# Thickness-ratio window for simultaneous growth of two intermetallics

## Statement

A planar stack A | 1 | 2 | B consists of two pure terminal metals A and B and two intermetallic layers with thicknesses $x_1$ and $x_2$. The atomic fractions of B in the layers are $N_1$ and $N_2$, with $0<N_1<N_2<1$. Let $D_1$ and $D_2$ be the integrated interdiffusion coefficients of the layers,

$$D_i=\int_{\text{layer } i}\tilde D\,dN ,$$

where $\tilde D$ is the interdiffusion coefficient and the integral runs over the composition range of the layer. Under the premises below, both layers thicken if and only if

$$r_-<\frac{x_1}{x_2}<r_+,\qquad r_-=\frac{D_1(1-N_2)}{D_2(1-N_1)},\qquad r_+=\frac{D_1N_2}{D_2N_1}.$$

| Ratio $r=x_1/x_2$ | Layer 1 | Layer 2 |
|---|---|---|
| $r<r_-$ | thickens | shrinks |
| $r=r_-$ | thickens | momentarily stationary |
| $r_-<r<r_+$ | thickens | thickens |
| $r=r_+$ | momentarily stationary | thickens |
| $r>r_+$ | shrinks | thickens |

Both terminal metals are consumed in every row. A layer that shrinks does not disappear: while the terminal metals last, $r$ enters the window after a finite time and stays there.

## Premises and conventions

1. Diffusion is one-dimensional, along $z$, which points from A to B. The temperature is constant.
2. The volume per atom, $\Omega$, is the same in all four phases, and no voids form. In the volume-fixed frame the fluxes of A and B are then equal and opposite.
3. The terminal metals are pure and dissolve none of the other component, so the interdiffusion flux in them is zero.
4. Each layer is a line compound: its composition range is taken to zero width while $D_i$ keeps a finite value. Its composition in the atom balances is $N_i$.
5. Growth is diffusion-controlled. Local equilibrium at the interfaces fixes the end compositions of each layer, so that $D_i$ is constant in time.
6. Both layers are present with positive thickness, and both terminal metals remain.

## Proof

### Flux through a layer

Let $j$ be the flux of B towards A multiplied by $\Omega$; it has the dimension of a velocity. Since $N$ increases along $z$, Fick's first law gives

$$j=\tilde D\,\frac{\partial N}{\partial z}.$$

Conservation of B inside a layer reads $\partial N/\partial t=\partial j/\partial z$. By premise 4 the composition stays at $N_i$, so the left side vanishes and $j$ is uniform across the layer. Integration over the thickness then gives

$$j_i x_i=\int_{\text{layer } i}\tilde D\,dN=D_i,\qquad\text{so}\qquad j_i=\frac{D_i}{x_i}.$$

### Interface velocities

Let an interface move with velocity $v$ along $+z$. In a time $dt$, a slab of thickness $v\,dt$ changes from the composition on its right to that on its left. The B gained by this change equals the B flowing in from the left minus the B flowing out to the right:

$$(N_{\text{left}}-N_{\text{right}})\,v=J_{\text{left}}-J_{\text{right}},$$

where $J$ is the scaled flux of B along $+z$. It equals $-j_1$ in layer 1, $-j_2$ in layer 2 and zero in the terminal metals. The three interfaces, numbered from the A side, give

$$-N_1v_0=j_1,\qquad (N_1-N_2)v_1=j_2-j_1,\qquad (N_2-1)v_2=-j_2 .$$

Hence

$$v_0=-\frac{j_1}{N_1},\qquad v_1=\frac{j_1-j_2}{N_2-N_1},\qquad v_2=\frac{j_2}{1-N_2}.$$

Since $j_1$ and $j_2$ are positive, $v_0<0$ and $v_2>0$. The outer interfaces advance into A and B, so both terminal metals are consumed whatever the value of $r$.

### Growth rates

The thickness of a layer changes at the difference of the velocities of its two interfaces. For layer 1,

$$\frac{dx_1}{dt}=v_1-v_0=\frac{j_1-j_2}{N_2-N_1}+\frac{j_1}{N_1}
=\frac{1}{N_2-N_1}\left(\frac{N_2}{N_1}\,j_1-j_2\right),$$

because $1+(N_2-N_1)/N_1=N_2/N_1$. For layer 2,

$$\frac{dx_2}{dt}=v_2-v_1=\frac{j_2}{1-N_2}-\frac{j_1-j_2}{N_2-N_1}
=\frac{1}{N_2-N_1}\left(\frac{1-N_1}{1-N_2}\,j_2-j_1\right),$$

because $1+(N_2-N_1)/(1-N_2)=(1-N_1)/(1-N_2)$.

Now insert $j_i=D_i/x_i$ and $x_1=r x_2$. With the abbreviations

$$K=\frac{D_2}{N_2-N_1},\qquad b=\frac{1-N_1}{1-N_2},$$

the rates become

$$\frac{dx_1}{dt}=\frac{K}{x_2}\left(\frac{r_+}{r}-1\right),\qquad
\frac{dx_2}{dt}=\frac{Kb}{x_2}\left(1-\frac{r_-}{r}\right).$$

Since $K$, $b$ and $x_2$ are positive, layer 1 thickens exactly when $r<r_+$, and layer 2 exactly when $r>r_-$.

### The window is open

The ratio of the two limits is

$$\frac{r_+}{r_-}=\frac{N_2(1-N_1)}{N_1(1-N_2)}=1+\frac{N_2-N_1}{N_1(1-N_2)}>1 .$$

It depends on the compositions and not on the diffusion coefficients. Because $r_-<r_+$, the two layers cannot shrink together, and the table follows from the signs of the two rates. $\blacksquare$

### Return to the window

Suppose that $r>r_+$ at $t=0$. As long as this holds, $x_1$ decreases and $x_2$ increases. Therefore

$$x_2=\frac{x_1}{r}<\frac{x_1(0)}{r_+},\qquad
\frac{dx_2}{dt}>\frac{Kb}{x_2}\left(1-\frac{r_-}{r_+}\right)>\frac{Kb\,r_+}{x_1(0)}\left(1-\frac{r_-}{r_+}\right)>0 .$$

The first relation bounds $x_2$ from above, while the second makes it grow at no less than a fixed positive rate. Both can hold for a finite time only, so $r$ reaches $r_+$. Up to that moment $x_1\ge r_+x_2\ge r_+x_2(0)>0$, so layer 1 survives.

The case $r<r_-$ follows by reading the stack from the other end. This exchanges the labels 1 and 2 and replaces the fractions of B by those of A, which turns each growth rate into the other.

At $r=r_+$ layer 1 is stationary and layer 2 thickens, so $r$ decreases. At $r=r_-$ layer 2 is stationary and layer 1 thickens, so $r$ increases. Both edges therefore lead inwards, and $r$ cannot leave the window.

### Thickness at the turning point

For a start at $r_0>r_+$, the smallest thickness of layer 1 is the one at $r=r_+$. From $x_1=r x_2$ follows $dx_1=r\,dx_2+x_2\,dr$, and hence

$$\frac{dr}{d\ln x_2}=\frac{dx_1}{dx_2}-r=\frac{r_+-r}{b(r-r_-)}-r .$$

Separation of variables gives the thickness $x_2^*$ of layer 2 at the turning point:

$$\ln\frac{x_2^*}{x_2(0)}=\int_{r_+}^{r_0}\frac{b(r-r_-)}{b\,r(r-r_-)+r-r_+}\,dr,\qquad x_1^*=r_+x_2^* .$$

The denominator is positive over the whole range of integration, because $r\ge r_+>r_-$.

## Numerical illustration: a Cu₃Sn-rich stack under fresh Sn

Take A = Cu, B = Sn, layer 1 = Cu₃Sn and layer 2 = Cu₆Sn₅. The formulas give $N_1=1/4$ and $N_2=5/11$. The model stack has 800 nm of Cu₃Sn and a young Cu₆Sn₅ layer of 100 nm, between 500 nm of Cu and 500 nm of fresh Sn. The integrated coefficients are assumed to be $D_1=$ 10⁻¹⁸ m²/s and $D_2=$ 2 × 10⁻¹⁸ m²/s, and equal atomic volumes are assumed as in premise 2.

**Window.** The limits are $r_-=$ 0.364 and $r_+=$ 0.909. The initial ratio is $r_0=$ 8, which lies above the window.

**Initial rates.** The scaled fluxes are $j_1=$ 0.00125 nm/s and $j_2=$ 0.0200 nm/s. The growth rates are

- Cu₃Sn: $dx_1/dt=$ −0.0867 nm/s,
- Cu₆Sn₅: $dx_2/dt=$ 0.128 nm/s.

Cu₃Sn shrinks although Cu is still present on one side and Sn on the other. The thin Cu₆Sn₅ layer delivers more Sn to the inner interface than the thick Cu₃Sn layer carries away, and the surplus converts Cu₃Sn into Cu₆Sn₅ faster than new Cu₃Sn forms at the Cu side.

At which thickness ratios would both layers of this couple thicken? The plot shows the two growth rates against $r$, with $x_2$ held at 100 nm, $D_1=$ 10⁻¹⁸ m²/s and $D_2=$ 2 × 10⁻¹⁸ m²/s. Both are positive only between $r_-$ and $r_+$; at the initial ratio $r_0$, the Cu₃Sn curve lies below zero and the Cu₆Sn₅ curve above it.

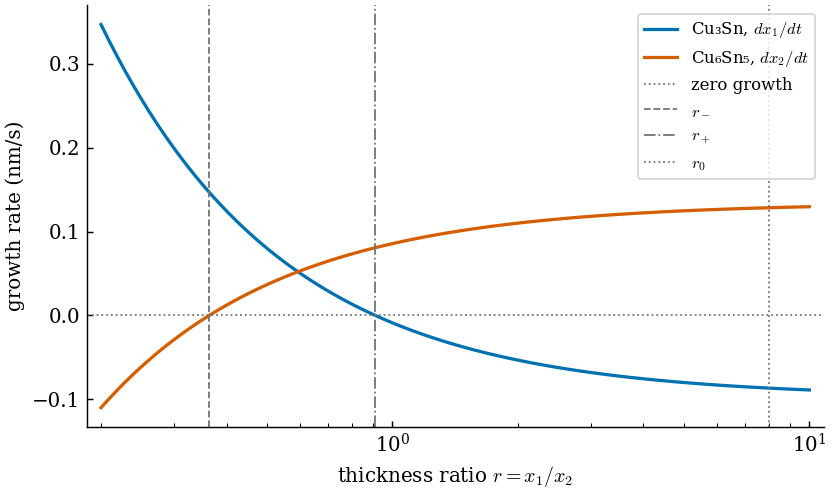

**Turning point.** The integral gives $x_2^*=$ 640 nm and $x_1^*=$ 582 nm. By then the layers have taken up a thickness of Sn equal to

$$N_1\,[x_1^*-x_1(0)]+N_2\,[x_2^*-x_2(0)],$$

which is 191 nm. The corresponding sum with $1-N_i$ in place of $N_i$ gives 131 nm of Cu. Both amounts are smaller than the supplies, so premise 6 holds up to the turning point. In this model the Cu₃Sn layer thus loses 218 nm before it begins to thicken again.